# How far up can the path go?

*Nilufar and Mateo are estimating the k-point error of a model metal: a chain with one half-filled cosine band. The error is an oscillating integral, with the same value along any path below the first pole. Raising the path to complex energies shrinks the oscillation (gain) but makes the smearing function grow (cost). At each height, gain minus cost is the logarithm of a guaranteed suppression; its largest value estimates the actual one, prefactors aside.*

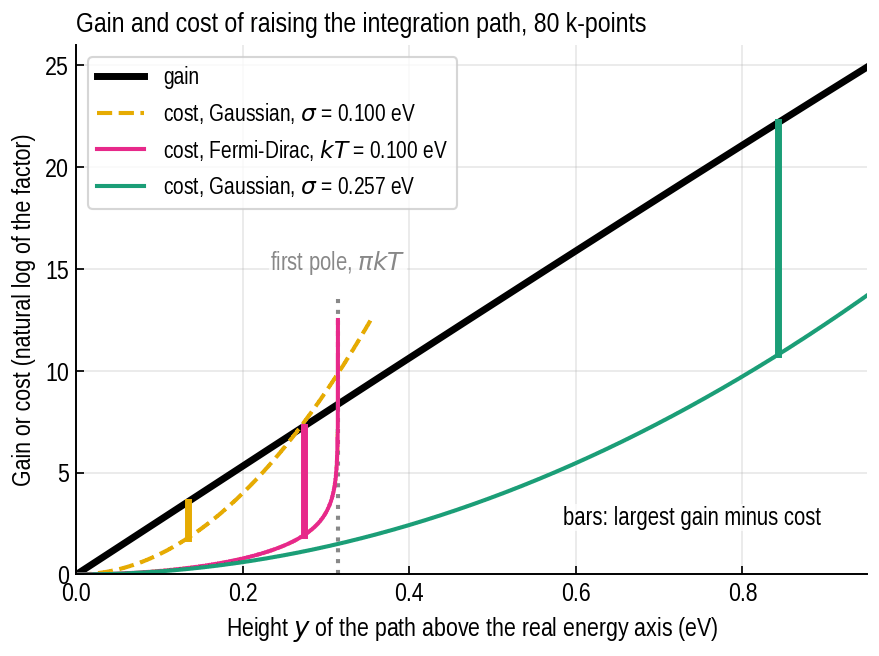

**Mateo:** At 0.100 eV, Gaussian smearing should win. Fermi-Dirac runs into a pole, and the Gaussian has none, so its path can go as high as we like.

**Nilufar:** I read the opposite: the Gaussian is stopped sooner. Follow the yellow dashed curve to where it meets the black line. Which side of the dotted line are you on?

**Mateo:** The left. So the Gaussian stops paying below the height of the pole it doesn't have.

**Nilufar:** And the bars show what each earns at its best height. The magenta one is longer by about 3.5.

**Mateo:** These are natural logs, so $e^{3.5}\approx 33$. Fermi-Dirac suppresses the error some thirty times more. Then why use a Gaussian at all?

**Nilufar:** Because $\sigma$ is a setting. Treat the gain as a straight line, $gy$, with $y$ the height and $g$ the slope. The Gaussian cost is $y^2/\sigma^2$, so the best height is $g\sigma^2/2$, and the bar there has length $g^2\sigma^2/4$.

**Mateo:** So going from 0.100 to 0.257 eV should stretch the bar by $2.57^2\approx 6.6$. Yellow to teal... slightly less, by my ruler.

**Nilufar:** The black line bends down a little, since the band isn't exactly linear.

**Mateo:** But wider smearing also shifts the energy we converge to.

**Nilufar:** Also as $\sigma^2$, to leading order, so that shift grows 6.6-fold too. But 0.257 eV was chosen to give the same leading shift as Fermi-Dirac at $kT=0.100$ eV. For a fair contest, compare teal with magenta.

**Mateo:** Then the Gaussian wins after all, once we match the shifts instead of the numbers in the input.